# Frozen-out Si:P with a little boron: which changes move the Fermi level, and by how much?

## Question

I am modelling bulk silicon with a phosphorus density $N_D$ of 10¹⁵ cm$^{-3}$ at $T$ = 10 K. It is compensated with boron at a ratio $K=N_A/N_D$ of 1 percent, and I assume a donor binding energy $E_b$ of 45 meV. Without boron, I find a Fermi level that tends on cooling to the midpoint between the donor level and the conduction band edge. With boron, charge neutrality puts it just 3.36 meV above the donor level.

Why does so little boron matter so much? And how can I predict the sign and size of the change in the Fermi level $E_F$ and in the free-electron density $n$ if I do one of the following?

1. Double the boron.
2. Double the phosphorus.
3. Multiply both densities by ten.
4. Halve or double the temperature.
5. Make the donor level deeper by 1 meV.
6. Apply a magnetic field of 3 T.
7. Remove the boron.

## Answer

Each boron acceptor takes one electron from a donor. As long as free electrons are much rarer than both the empty and the filled donors, the doping fixes the filling of the donor level, and $E_F$ must sit where it produces that filling. Changes 1 to 6 follow from this condition, while change 7 removes its premise.

### The model

The crystal is uniform, neutral and in thermal equilibrium, and $k$ is Boltzmann's constant. There are three further premises.

- **Donors.** They are isolated and share one level $E_D=E_c-E_b$, where $E_c$ is the conduction band edge and $E_b$ is independent of temperature and doping. A donor is either empty and positive, or neutral with one electron in one of $g$ = 2 assumed spin states.
- **Conduction band.** It has an assumed 6 equivalent, isotropic, parabolic valleys, each with an assumed mass $m$ of 0.3 electron masses. Its electrons obey Boltzmann statistics, which requires $E_c-E_F\gg kT$.
- **Acceptors.** Their level lies so far below $E_F$ that each holds an electron and there are no holes. Until change 7, $0<N_A<N_D$.

All numbers below belong to this model of Si:P. Shifts of $E_F$ are measured with the zero-field band edge $E_c$ held fixed.

Integrating the Boltzmann factor over the band gives

$$n=N_c\,e^{(E_F-E_c)/kT},\qquad N_c=2M\left(\frac{mkT}{2\pi\hbar^2}\right)^{3/2},\tag{1}$$

where $M$ is the number of valleys. At 10 K, $kT$ = 0.862 meV and $N_c$ = 1.51 × 10¹⁷ cm$^{-3}$.

### Why the Fermi level is pinned

In the grand canonical ensemble an empty donor has weight 1 and a neutral donor has weight $g\,e^{(E_F-E_D)/kT}$. The densities $N^0$ of neutral and $N^+$ of empty donors therefore obey

$$\frac{N^0}{N^+}=g\,e^{(E_F-E_D)/kT}.\tag{2}$$

Neutrality requires $N^+=N_A+n$, which leaves $N^0=N_D-N_A-n$. Solving (2) for the Fermi level gives

$$E_F=E_D+kT\ln\frac{N_D-N_A-n}{g\,(N_A+n)}.\tag{3}$$

Eliminating $E_F$ between (1) and (3) gives a law of mass action:

$$\frac{n\,(N_A+n)}{N_D-N_A-n}=n_1,\qquad n_1=\frac{N_c}{g}\,e^{-E_b/kT}.\tag{4}$$

When $n\ll N_A$ and $n\ll N_D-N_A$, we can drop $n$ beside these densities. This gives the pinned Fermi level and the electron density $n_p$ that goes with it:

$$\boxed{E_F=E_D+kT\ln\frac{N_D-N_A}{gN_A}=E_D+kT\ln\frac{1-K}{gK}}\tag{5}$$

$$n_p=n_1\,\frac{N_D-N_A}{N_A}=n_1\,\frac{1-K}{K}.\tag{6}$$

Equation (4) implies $n<n_p$, and $n_p$ vanishes as $T\to0$. Both conditions therefore hold at low enough temperature for any $0<K<1$. In that limit $E_F\to E_D$ and $N^+\to N_A$: a density $N_A$ of donors stays ionised at zero temperature, because their electrons sit on the acceptors.

The logarithm in (5) is an entropy. There are $\binom{N}{L}g^L$ ways to place $L$ electrons on $N$ donors, and adding one electron multiplies this number by $g(N-L)/(L+1)$. For large numbers that factor is $gN_A/(N_D-N_A)$. The free energy needed to add the electron is $E_D$ minus $kT$ times the logarithm of the factor, which is (5). When nearly all donors are filled, an added electron reduces the number of arrangements, so $E_F$ lies above $E_D$.

For your starting point $N_A$ = 1.00 × 10¹³ cm$^{-3}$, and the offset $\delta_0=E_F-E_D$ is 3.36 meV. Equation (6) gives a mean electron density $n_0$ = 1.56 × 10⁻⁴ cm$^{-3}$. The ratio $n_0/N_A$ is 1.56 × 10⁻¹⁷, so both conditions are met.

### Predictions by reasoning

For $K\ll1$ there are about $N_D$ filled donors and $N_A$ empty ones. By (2), their ratio sets $E_F-E_D$. By (1), at fixed temperature and zero field, each rise of $E_F$ by $kT\ln2$ doubles $n$.

**1. Double the boron.** The empty donors double while the filled ones hardly change. The Fermi level should fall by about $kT\ln2$ = 0.597 meV, and $n$ should halve.

**2. Double the phosphorus.** The number of empty donors stays the same, since the boron fixes it, while the filled ones roughly double. The Fermi level should rise by about the same 0.597 meV, and $n$ should double.

**3. Multiply both by ten.** The ratio of filled to empty donors is unchanged. Neither $E_F$ nor $n$ should move, although the crystal now contains ten times as many donors.

**4. Halve or double the temperature.** The filling stays fixed, so the offset $E_F-E_D$ is proportional to $T$. Cooling to 5.0 K should lower $E_F$ by $\delta_0/2$, and warming to 20 K should raise it by $\delta_0$. A free electron has to be lifted through the whole binding energy. The Boltzmann factor alone thus predicts that $n$ is multiplied by 2.1 × 10⁻²³ on cooling and by 2.2 × 10¹¹ on warming.

**5. Deepen the level.** The filling again stays fixed, so $E_F$ follows $E_D$ down by the full $\Delta E_b$ = 1 meV. This is 1.16 times $kT$, and $n$ should fall by that many powers of $e$.

**6. Apply a field $B$.** Assume that the field acts on a bound electron through its spin alone, with the same assumed Landé factor $g_s$ = 2 as for a band electron. The spin levels move by $\pm xkT$, where $x=g_s\mu_BB/2kT$ = 0.202 and $\mu_B$ is the Bohr magneton. For small $x$ a neutral donor acquires a spin polarisation of about $x$, and building it up lowers the free energy by $kTx^2/2$. An empty donor has no electron spin and gains nothing, so $E_F$ should fall by about 0.0175 meV. Band electrons gain the same spin free energy, so the spin should leave $n$ unchanged. Their cyclotron motion has a zero-point energy, however, which raises the lowest band states and should reduce $n$.

**7. Remove the boron.** Every empty donor must now be created thermally, together with one free electron. The two share the cost $E_b$, so each density carries the factor $e^{-E_b/2kT}$, and $E_F$ moves to near the midpoint of $E_D$ and $E_c$. The rise should be about $E_b/2-\delta_0$ = 19.1 meV, far larger than any of the other shifts.

### The calculation

**Doping (1 to 3).** Differentiating (5) at fixed temperature gives

$$\frac{\partial E_F}{\partial\ln N_A}=-\frac{kT}{1-K},\qquad \frac{\partial E_F}{\partial\ln N_D}=+\frac{kT}{1-K}.$$

The two slopes cancel when both densities are scaled together. For the finite changes, the ratio $(N_D-N_A)/N_A$ is multiplied by $(1-2K)/(2-2K)$ when the boron doubles and by $(2-K)/(1-K)$ when the phosphorus doubles. The density $n$ changes by that factor, and $E_F$ by $kT$ times its logarithm.

**Temperature and binding energy (4 and 5).** Equations (5) and (6) give

$$\frac{\partial E_F}{\partial T}=k\ln\frac{1-K}{gK},\qquad -\frac{\partial\ln n}{\partial(1/kT)}=E_b+\tfrac32kT.$$

The second term of the activation energy comes from $N_c\propto T^{3/2}$. At your compensation the slope of $E_F$ is +0.336 meV/K. It changes sign at $K=1/(1+g)=1/3$. At $K=1/2$, for example, $E_F$ lies $kT\ln2$ below $E_D$, and cooling raises it. The binding energy does not appear in $E_F-E_D$, and it enters $n$ through the factor $e^{-E_b/kT}$.

**Field (6).** Summing over the two spin levels replaces $g=2$ in (2) by $2\cosh x$. Equation (5) then gives

$$\Delta E_F=-kT\ln\cosh x.$$

In the band, the motion across the field is quantised into Landau levels $(j+\tfrac12)\hbar\omega_c$, with $\omega_c=eB/m$ and $j=0,1,2,\dots$ Each level holds the states that occupied an interval $\hbar\omega_c$ of transverse energy at zero field. With $y=\hbar\omega_c/2kT$ = 0.672,

$$\frac{N_c(B)}{N_c}=\cosh x\cdot2y\sum_{j=0}^{\infty}e^{-(2j+1)y}=\cosh x\,\frac{y}{\sinh y}.$$

The factor $\cosh x$ cancels in $n_1$. What remains is $n/n_0=y/\sinh y$, which is less than 1 and tends to $1-y^2/6$ for small $y$. If the crystal is cooled at fixed field, $kT\ln(2\cosh x)$ tends to $g_s\mu_BB/2$. The Fermi level then pins to the lower Zeeman level, 0.174 meV below $E_D$.

**No boron (7).** Set $N_A=0$ in (4). For $n\ll N_D$ the electron density is $n_u=\sqrt{n_1N_D}$ = 3.97 × 10⁴ cm$^{-3}$, and (1) gives

$$E_F=\frac{E_c+E_D}{2}+\frac{kT}{2}\ln\frac{N_D}{gN_c}.\tag{7}$$

The last term is −2.46 meV. The square root halves the activation energy of $n$, from 46.3 meV to 23.1 meV.

**Results.** In the formulas of this table, $T$ and $K$ have their starting values.

| Change | $\Delta E_F$ (meV) | Formula for $n/n_0$ | $n/n_0$ |
|---|---|---|---|
| 1. Boron doubled | −0.606 | $(1-2K)/(2-2K)$ | 0.495 |
| 2. Phosphorus doubled | +0.602 | $(2-K)/(1-K)$ | 2.01 |
| 3. Both times ten | 0 | $1$ | 1 |
| 4. Temperature halved | −1.68 | $2^{-3/2}e^{-E_b/kT}$ | 7.40 × 10⁻²⁴ |
| 4. Temperature doubled | +3.36 | $2^{3/2}e^{E_b/2kT}$ | 6.18 × 10¹¹ |
| 5. Level deeper | −1 | $e^{-\Delta E_b/kT}$ | 0.313 |
| 6. Field applied | −0.0174 | $y/\sinh y$ | 0.929 |
| 7. Boron removed | +16.7 | $n_u/n_0$ | 2.54 × 10⁸ |

Every sign agrees with the reasoning. The estimated shifts for changes 1, 2 and 6 lie within 2 percent of the calculated ones. The estimates of $n$ for change 4 lack the factors $2^{\mp3/2}$ from $N_c$, and the estimated shift for change 7 lacks the last term of (7).

### How far the predictions reach

To first order in $n$, the Fermi level (3) lies below the pinned value (5) by $kT\,n/[N_A(1-K)]$. Among changes 1 to 6 this correction is largest for the doubled temperature, where it is 9.7 × 10⁻⁶ times the thermal energy. The same row has the smallest ratio $(E_c-E_F)/kT$, namely 22, so the Boltzmann premise holds throughout the table.

To check the acceptor premise, give the model the compiled silicon gap of 1.12 eV (the value at room temperature, listed by Wing 2021) and an assumed acceptor level 45 meV above the valence band edge. At the starting point $E_F$ is then 1200 times $kT$ above the acceptor level. The probability of finding an acceptor without its electron is exponentially small in this number, and the valence states lie lower still.

For $K\ll1$, pinning gives way when $n_p$ reaches $N_A$. At that point equation (4) becomes $w(w+1)=1$ with $w=n/N_A$. Hence $w=(\sqrt5-1)/2$, and $E_F$ lies $kT\ln(1/w)$ = 0.481 $kT$ below (5). You can reach this boundary in two ways.

- **By warming.** At your doping, $n_p=N_A$ at 34.0 K.
- **By removing boron.** At 10 K, equation (6) gives $n_p=N_A$ when $N_A\approx\sqrt{n_1N_D}=n_u$. This corresponds to a compensation ratio of 4.0 × 10⁻¹¹.

The second boundary explains why so little boron matters. The density that $N_A$ competes with is $n_u$, the density of donors that heat alone would empty, and your boron exceeds it by a factor of 2.5 × 10⁸. Since $n_u$ vanishes as $T\to0$, any fixed $N_A$ between 0 and $N_D$ exceeds it at low enough temperature. The two limits therefore do not commute: removing the boron and then cooling gives $E_F\to(E_c+E_D)/2$, whereas cooling first gives $E_F\to E_D$, however small $N_A$ is made afterwards.

How little boron is enough to move the Fermi level? The plot shows $E_F-E_D$ against $K$ at $T$ = 10 K and $N_D$ = 10¹⁵ cm$^{-3}$, with the full result of (1) and (4) leaving the boron-free value (7) near $K$ = 4.0 × 10⁻¹¹, where $N_A=n_u$, and joining the pinned level (5). From there $E_F$ falls by $kT\ln10$ = 1.98 meV for each tenfold increase in boron while $K\ll1$, and at your compensation it is only 3.36 meV above the donor level.

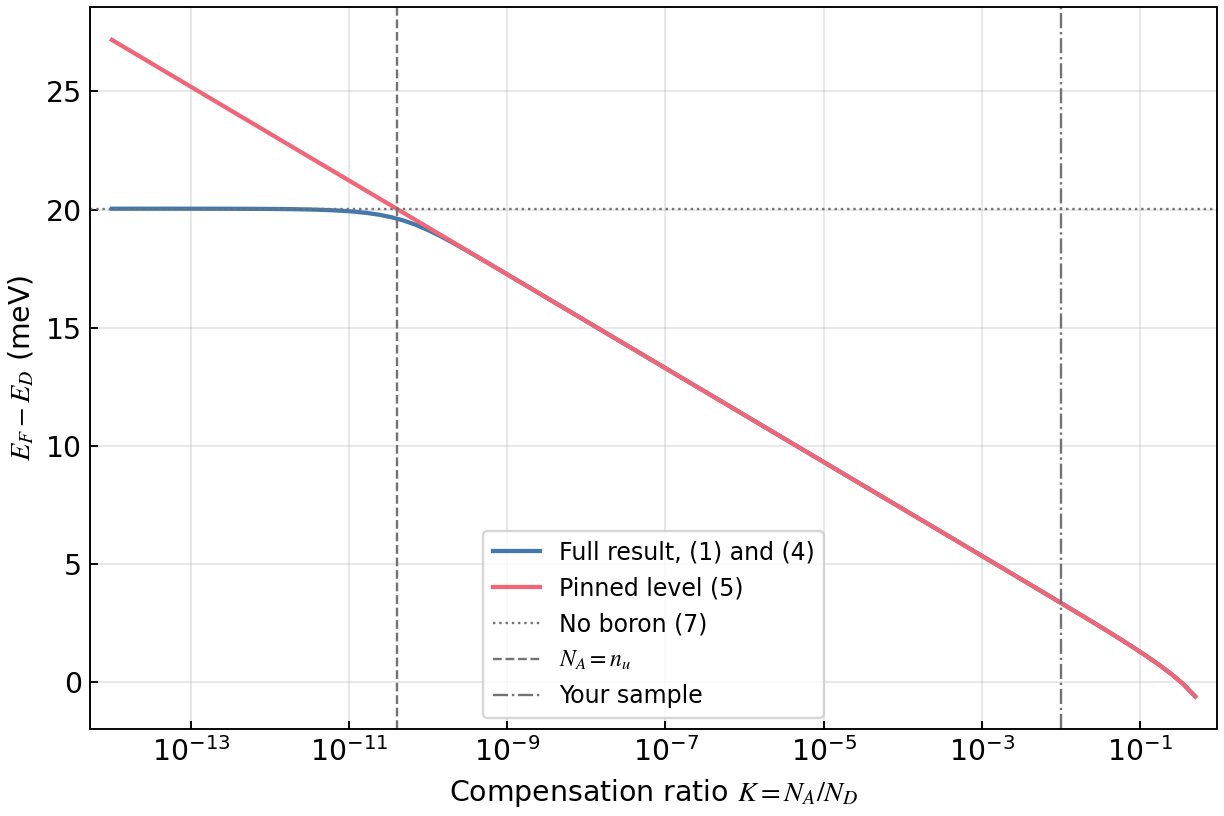

